Dear colleague,

The first count below is wrong. It carries your deuteron formula over to relativistic positrons in the same planar channel and keeps their rest mass.

The channel is a model for Si (110), with an assumed width dp = 0.2 nm and an assumed depth U0 = 20 eV. Let x be the distance from the mid-plane and

U(x) = 4 U0 x²/dp², |x| ≤ dp/2.

Deuterons and positrons both carry charge +e, so the same electrostatic potential gives both the same U. I count one state per 2πħ of transverse phase space and leave spin out. Beam energies K refer to motion parallel to the planes.

WRONG ATTEMPT

Take positrons of rest mass m and K = 50 MeV. For the orbit that just reaches the channel edge, write

pₓ²/(2m) + U(x) = U0.

This is an ellipse with semi-axes dp/2 and √(2mU0). Its area divided by 2πħ gives

N = dp √(2mU0)/(4ħ) = 1.15,

whatever the beam energy. This answer is wrong.

THE SYMPTOM

The edge orbit turns where U = U0, so at the mid-plane its transverse motion must carry the energy U0. Test this with the relativistic energy. Since U depends on x alone, the parallel momentum is conserved, and so is E∥ = K + mc² = γmc². The transverse motion then carries

√(E∥² + pₓ²c²) − E∥.

Inserting pₓ = √(2mU0) gives 0.202 eV instead of 20 eV. The supposed edge orbit turns back at |x| = 0.0101 nm, short of the edge at 0.100 nm.

THE FAULTY LINE

It is pₓ²/(2m) + U(x) = U0. The rest mass does not belong there, even though the transverse motion is slow.

THE MENDED DERIVATION

Let M be the rest mass of either particle and γ = 1 + K/(Mc²). For U0 ≪ γMc², expand the square root to second order in pₓ:

√(E∥² + pₓ²c²) − E∥ ≈ pₓ²c²/(2E∥) = pₓ²/(2γM).

The edge orbit therefore obeys

pₓ²/(2γM) + U(x) = U0.

Its semi-axes are dp/2 and √(2γMU0), so its area is π(dp/2)√(2γMU0). Dividing by 2πħ gives

N = dp √(2γMU0)/(4ħ).

The level spacing confirms the factor 1/4. The oscillator frequency is ω = √(8U0/(γMdp²)), and U0/(ħω) is the same N.

For K ≪ Mc², γ tends to 1 and N tends to dp √(2MU0)/(4ħ), independent of beam energy. That is your deuteron formula.

The plot below shows N against the beam energy K for both particles, with dp = 0.2 nm and U0 = 20 eV held fixed; the horizontal lines are the rest-mass counts. The positron count climbs well above its line once K is comparable with mc² = 0.511 MeV, while the deuteron count stays close to its line over the whole range.

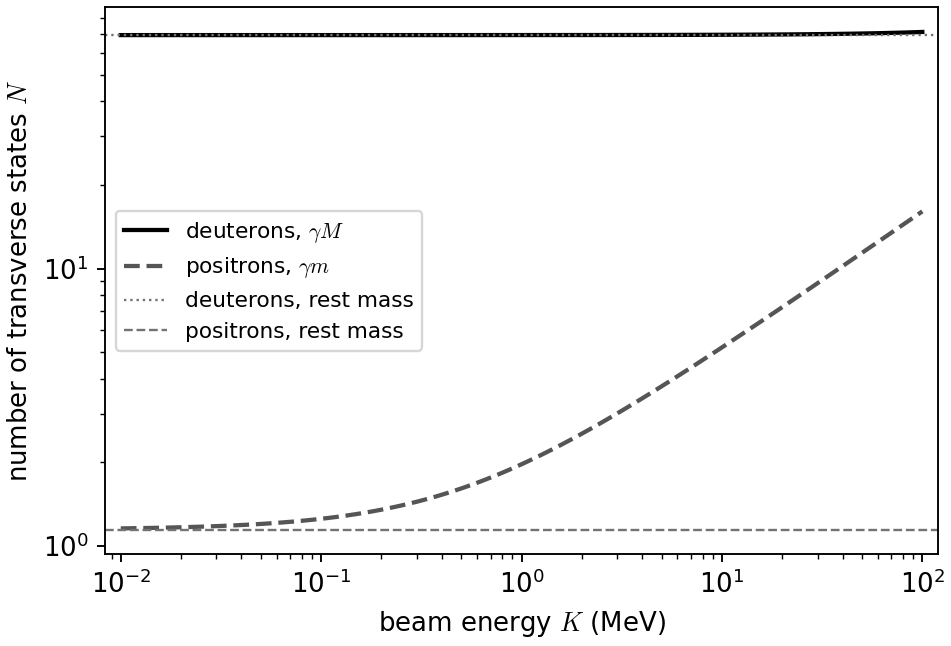

THE SIZE OF THE ERROR

Keeping the rest mass makes the count too small by the fraction 1 − 1/√γ.

Deuterons, K = 2 MeV: γ = 1.0011. The rest-mass formula gives 69.40 and the mended one 69.44, a shortfall of 0.053 percent, or 0.037 of a level.

Positrons, K = 50 MeV: γ = 98.8. The count rises from 1.15 to 11.4, so the wrong attempt was short by 89.9 percent.

In this model you can keep the rest mass for your deuterons at the cost of that small fraction of a level; for the positrons, replace M by γM.